# Worst-case statistical corner and the pessimism of fixed corners

A linear circuit performance with standard deviation $\sigma_y$ shifts by at most $\beta\sigma_y$ on the parameter ellipsoid of radius $\beta$. A fixed corner that sets every parameter to $\beta$ of its own standard deviations, each in the direction that raises the performance, gives a shift at least as large. This page derives both shifts and their ratio, then applies them to an inverter whose nMOS and pMOS transistors share one oxide thickness.

## 1. Premises and notation

- The column vector $p=(p_1,\dots,p_n)^T$ holds the deviations of $n$ parameters from their nominal values. Its mean is zero.
- The covariance matrix $C=\mathrm E[pp^T]$ is symmetric and positive definite. The standard deviation of $p_i$ is $\sigma_i=\sqrt{C_{ii}}$.
- The performance is linear, $y=y_0+g^Tp$, with a constant gradient $g\neq0$.
- The number $\beta>0$ sets the severity of the corner.

The mean of $y$ is $y_0$, and its variance is

$$\sigma_y^2=\mathrm E[(g^Tp)^2]=g^T\,\mathrm E[pp^T]\,g=g^TCg .$$

It is positive because $C$ is positive definite and $g\neq0$. Up to this point, and in the next section, no particular shape of the distribution is needed.

## 2. The extremal point on the ellipsoid

We look for the extremes of $g^Tp$ under the constraint

$$p^TC^{-1}p=\beta^2 .$$

**Step 1: turn the ellipsoid into a sphere.** A symmetric positive definite matrix has a symmetric positive definite square root $C^{1/2}$. Put $p=C^{1/2}z$. Then

$$p^TC^{-1}p=z^TC^{1/2}C^{-1}C^{1/2}z=z^Tz,$$

so the constraint becomes $|z|=\beta$.

**Step 2: rewrite the performance.** With $a=C^{1/2}g$,

$$g^Tp=g^TC^{1/2}z=a^Tz,\qquad |a|^2=g^TCg=\sigma_y^2 .$$

**Step 3: bound it.** The Cauchy–Schwarz inequality gives

$$|a^Tz|\le|a|\,|z|=\beta\sigma_y ,$$

with equality if and only if $z$ is parallel or antiparallel to $a$. On the sphere this means $z=\pm\beta a/\sigma_y$.

**Step 4: transform back.** Multiplication by $C^{1/2}$ gives the two extremal points

$$\boxed{\,p^*_\pm=\pm\frac{\beta\,Cg}{\sqrt{g^TCg}},\qquad y-y_0=\pm\beta\sigma_y\,}$$

The upper sign belongs to the maximum, the lower sign to the minimum.

The components have a direct reading. Since $(Cg)_i=\mathrm E[p_i\,g^Tp]$ is the covariance of $p_i$ with $y$,

$$\frac{p^*_{+,i}}{\sigma_i}=\beta\,\frac{\mathrm{Cov}(p_i,y)}{\sigma_i\sigma_y}=\beta\rho_{iy},$$

where $\rho_{iy}$ is the correlation coefficient of parameter and performance. As $|\rho_{iy}|\le1$, no parameter of the statistical corner lies beyond $\beta\sigma_i$. The corner depends on $g$, so performances with non-parallel gradients have different corners.

## 3. What $\beta$ means for Gaussian parameters

Now let $p$ be jointly Gaussian. Its density is proportional to $\exp(-p^TC^{-1}p/2)$, and $y$ is Gaussian as a linear combination. The probability of exceeding the upper statistical corner is therefore

$$P(y-y_0>\beta\sigma_y)=\int_\beta^\infty\frac{e^{-x^2/2}}{\sqrt{2\pi}}\,dx=\tfrac12\,\mathrm{erfc}\!\left(\frac{\beta}{\sqrt2}\right).$$

By symmetry the lower tail has the same probability.

The point $p^*_+$ is also the most probable one among all points with $g^Tp=\beta\sigma_y$. For each of them Step 3 gives $\beta\sigma_y\le\sigma_y|z|$, hence $|z|\ge\beta$, and the density decreases with $|z|$. Equality holds at $p^*_+$ alone.

This tail probability differs from the probability of lying outside the ellipsoid. For $n=2$ the latter follows in polar coordinates of $z$:

$$P(|z|>\beta)=\int_\beta^\infty x\,e^{-x^2/2}\,dx=e^{-\beta^2/2}.$$

The yield of a one-sided specification on $y$ is governed by the tail of $y$, since points outside the ellipsoid can still meet the specification.

## 4. The fixed corner with independent parameters

The fixed corner sets each parameter to $\beta$ standard deviations in the direction that raises $y$:

$$p^c_i=\beta\sigma_i\,\mathrm{sgn}(g_i).$$

If $g_i=0$, either sign may be taken, as $y$ does not change. The shift is

$$\Delta_c=\sum_i g_ip^c_i=\beta\sum_i|g_i|\sigma_i .$$

Define the pessimism factor $\kappa=\Delta_c/(\beta\sigma_y)$. For independent parameters $C$ is diagonal, so $\sigma_y^2=\sum_i g_i^2\sigma_i^2$ and

$$\boxed{\,\kappa=\frac{\sum_i|g_i|\sigma_i}{\sqrt{\sum_i g_i^2\sigma_i^2}}\,}$$

The factor multiplies the shift. The relative overestimate is $\kappa-1$.

**Bounds.** Write $w_i=|g_i|\sigma_i\ge0$. Expanding the square gives

$$\Big(\sum_iw_i\Big)^2=\sum_iw_i^2+2\sum_{i<j}w_iw_j\ge\sum_iw_i^2 ,$$

so $\kappa\ge1$, with equality if a single $w_i$ is non-zero. For the upper bound, use

$$n\sum_iw_i^2-\Big(\sum_iw_i\Big)^2=\sum_{i<j}(w_i-w_j)^2\ge0 .$$

To verify this identity, note that on the right each $w_i^2$ occurs $n-1$ times and each product $w_iw_j$ carries the factor $-2$, as on the left. Hence

$$1\le\kappa\le\sqrt n ,$$

and $\kappa=\sqrt n$ if and only if all $w_i$ are equal.

For Gaussian parameters, a specification placed at the fixed corner is exceeded with probability $\tfrac12\mathrm{erfc}(\kappa\beta/\sqrt2)$, because its distance from the mean is $\kappa\beta$ standard deviations of $y$.

## 5. What correlation changes

Let $\rho_{ij}=C_{ij}/(\sigma_i\sigma_j)$. The fixed-corner shift contains no correlation coefficient, but the true spread does:

$$\sigma_y^2=\sum_{i,j}g_i\sigma_i\,\rho_{ij}\,g_j\sigma_j .$$

Because $|\rho_{ij}|\le1$, this is at most $(\sum_i|g_i|\sigma_i)^2$. Thus $\kappa\ge1$ still holds. The bound $\sqrt n$ used independence and need not survive.

Take two parameters with correlation $\rho$, where $0\le\rho<1$, and let $y$ respond to them with opposite signs. With $a=|g_1|\sigma_1>0$ and $b=|g_2|\sigma_2>0$,

$$\frac1{\kappa^2}=\frac{a^2+b^2-2\rho ab}{(a+b)^2}=1-2(1+\rho)\frac{ab}{(a+b)^2}.$$

Since $(a-b)^2\ge0$ implies $ab/(a+b)^2\le1/4$,

$$\kappa\le\sqrt{\frac{2}{1-\rho}},$$

with equality at $a=b$. For $\rho>0$ this limit exceeds $\sqrt2$. A positively correlated pair therefore permits more pessimism in a skewed corner than an independent pair.

The geometry shows the reason. At the skewed corner $p^c=(\beta\sigma_1,-\beta\sigma_2)^T$,

$$(p^c)^TC^{-1}p^c=\beta^2\,\frac{1+1+2\rho}{1-\rho^2}=\frac{2\beta^2}{1-\rho}.$$

The point lies on an ellipsoid of radius $\beta\sqrt{2/(1-\rho)}$, which grows with $\rho$: it asks two parameters that tend to move together to move apart.

**Choice of coordinates.** Suppose that new parameters $q=Ap$ suffice to express $y$, so that $y=y_0+h^Tq$, where $A$ has full row rank. Then $g=A^Th$ and the covariance of $q$ is $ACA^T$. The image of the statistical corner is

$$Ap^*_+=\frac{\beta\,ACA^Th}{\sqrt{h^TACA^Th}}=q^*_+ ,$$

which is the statistical corner in the new coordinates. The statistical corner is thus independent of this choice of description. The fixed corner has no such property, as the inverter below demonstrates.

## 6. The skewed nMOS–pMOS corner

### Switching voltage

Let $V_N>0$ be the nMOS threshold voltage and $V_P>0$ the magnitude of the pMOS threshold voltage, with $V_N+V_P<V_{DD}$. The switching voltage $V_M$ is the input voltage at which the output of the inverter equals the input. Each transistor then has equal gate–source and drain–source voltages, so it is saturated. With the long-channel square law and no channel-length modulation, equal currents require

$$\frac{k_n}{2}(V_M-V_N)^2=\frac{k_p}{2}(V_{DD}-V_M-V_P)^2 .$$

Both overdrives are positive, so the positive roots are equal. With $r=\sqrt{k_p/k_n}$,

$$V_M-V_N=r(V_{DD}-V_M-V_P)\quad\Rightarrow\quad V_M=\frac{V_N+r(V_{DD}-V_P)}{1+r}.$$

Each $k$ is the product of mobility, oxide capacitance per area and width-to-length ratio. The shared oxide capacitance cancels in $r$. We hold mobilities and lateral dimensions fixed, so $r$ is constant and $V_M$ is linear in the thresholds.

### Thresholds and the shared oxide

Each body is uniformly doped and at source potential, the depletion approximation holds, and there is no oxide charge. Threshold is defined by a fixed band bending of magnitude $\psi$, equal in both devices. For doping $N$ and semiconductor permittivity $\varepsilon_s$, a depletion layer of width $W$ carries the band bending

$$\psi=\int_0^W\frac{qN}{\varepsilon_s}x\,dx=\frac{qNW^2}{2\varepsilon_s}.$$

The magnitude of its charge per area is therefore $Q=qNW=\sqrt{2q\varepsilon_sN\psi}$. By Gauss's law the oxide field has magnitude $F=Q/\varepsilon_{ox}$, and the voltage across an oxide of thickness $t_{ox}$ is $Ft_{ox}$. With flat-band voltages $V_{FB,n}$ and $V_{FB,p}$,

$$V_N=V_{FB,n}+\psi+F_nt_{ox},\qquad V_P=-V_{FB,p}+\psi+F_pt_{ox}.$$

Let $t$ be the deviation of the common thickness, $v_n$ that of $V_{FB,n}$, and $v_p$ that of $-V_{FB,p}$. These three sources are independent Gaussian variables with standard deviations $\sigma_t,\sigma_n,\sigma_p$. Doping is fixed. The threshold deviations are

$$u_n=v_n+F_nt,\qquad u_p=v_p+F_pt .$$

Their standard deviations and correlation are

$$\Sigma_n=\sqrt{\sigma_n^2+F_n^2\sigma_t^2},\quad \Sigma_p=\sqrt{\sigma_p^2+F_p^2\sigma_t^2},\quad \rho=\frac{F_nF_p\sigma_t^2}{\Sigma_n\Sigma_p}>0 .$$

### Spread and corners

Substitution into $V_M$ gives

$$\delta V_M=\frac{u_n-ru_p}{1+r}=\frac{(F_n-rF_p)t+v_n-rv_p}{1+r},$$

$$\sigma_M=\frac{\sqrt{(F_n-rF_p)^2\sigma_t^2+\sigma_n^2+r^2\sigma_p^2}}{1+r}.$$

The oxide enters through the difference $F_n-rF_p$, because a thickness change moves both thresholds in the same direction.

The fast-n, slow-p corner has low $V_N$ and high $V_P$, which lowers $V_M$. The lower sign of Section 2 gives its statistical version:

$$t^*=-\frac{\beta(F_n-rF_p)\sigma_t^2}{(1+r)\sigma_M},\quad v_n^*=-\frac{\beta\sigma_n^2}{(1+r)\sigma_M},\quad v_p^*=+\frac{\beta r\sigma_p^2}{(1+r)\sigma_M}.$$

Two fixed corners compete with it. The *threshold corner* sets $u_n=-\beta\Sigma_n$ and $u_p=+\beta\Sigma_p$. The *source corner* sets the three independent sources to $\beta$ standard deviations, each in the direction that lowers $V_M$, with one common thickness. Their pessimism factors are

$$\kappa_V=\frac{\Sigma_n+r\Sigma_p}{(1+r)\sigma_M},\qquad \kappa_S=\frac{|F_n-rF_p|\sigma_t+\sigma_n+r\sigma_p}{(1+r)\sigma_M}.$$

Section 4 bounds $\kappa_S$ by $\sqrt3$. For $\kappa_V$ the bound is $\sqrt{2/(1-\rho)}$ from Section 5.

## 7. Numerical illustration

Consider a model inverter at $V_{DD}=$ 1.8 V with $\beta=$ 3. All its other parameters are assumed:

- nominal thresholds $V_N=$ 0.45 V and $V_P=$ 0.5 V, and $k_p/k_n=$ 0.64;
- body dopings 3 × 10¹⁷ cm$^{-3}$ (nMOS) and 2 × 10¹⁷ cm$^{-3}$ (pMOS), and $\psi=$ 0.9 V;
- relative permittivities 12 (semiconductor) and 4 (oxide);
- standard deviations $\sigma_t=$ 0.15 nm, $\sigma_n=$ 10 mV and $\sigma_p=$ 12 mV.

**Oxide fields.** The formulas give $F_n=$ 0.0856 V/nm and $F_p=$ 0.0699 V/nm.

**Threshold statistics.** It follows that $\Sigma_n=$ 16.3 mV, $\Sigma_p=$ 15.9 mV and $\rho=$ 0.519.

**Switching voltage.** The nominal value is $V_M=$ 0.828 V, with $\sigma_M=$ 8.09 mV. Dropping the correlation while keeping $\Sigma_n$ and $\Sigma_p$ would give a larger spread, 11.5 mV.

**Statistical corner.** Its sources are $t^*=$ −0.138 nm, $v_n^*=$ −20.6 mV and $v_p^*=$ 23.7 mV. The oxide is thin for both transistors, since $F_n-rF_p>0$ here.

| Corner | $u_n$ (mV) | $u_p$ (mV) | $\delta V_M$ (mV) | $\lvert\delta V_M\rvert/\sigma_M$ |
|---|---|---|---|---|
| Statistical | −32.4 | 14.1 | −24.3 | 3 |
| Source | −68.5 | 4.55 | −40.1 | 4.96 |
| Threshold | −48.8 | 47.8 | −48.4 | 5.98 |

At all three points both thresholds stay positive and their sum stays below $V_{DD}$, as the formula for $V_M$ requires.

The pessimism factors are $\kappa_S=$ 1.65 and $\kappa_V=$ 1.99. The second exceeds $\sqrt2$, the limit for two independent parameters, and respects the correlated limit $\sqrt{2/(1-\rho)}=$ 2.04.

The two fixed corners start out equally pessimistic, but as the shared oxide thickness varies more, $\kappa_V$ climbs well above $\kappa_S$, which stays below $\sqrt3$. The curves show both factors and the correlated limit for $\kappa_V$ against $\sigma_t$, with $\sigma_n=$ 10 mV, $\sigma_p=$ 12 mV and all other parameters of the model inverter held fixed. The vertical line marks its value $\sigma_t=$ 0.15 nm.

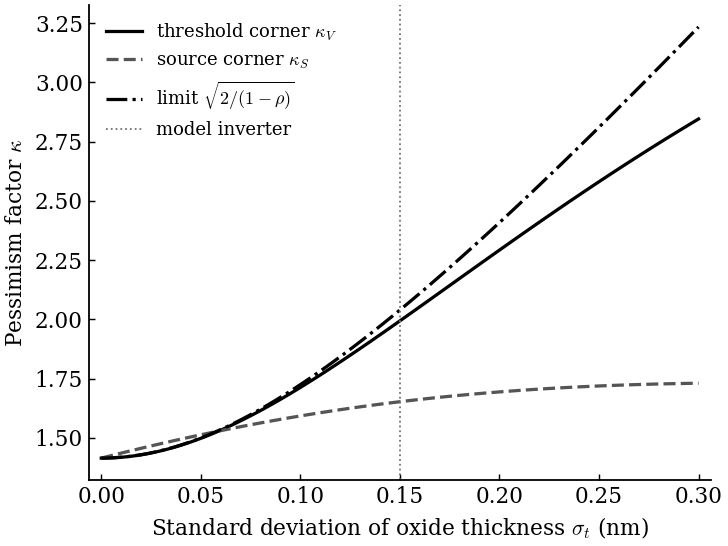

In this model $V_M$ falls below the statistical corner with probability 0.00135, and below the threshold corner with probability 1.11 × 10⁻⁹. A design that must tolerate the threshold corner reserves 24.1 mV more margin in $V_M$ than the chosen $\beta$ demands.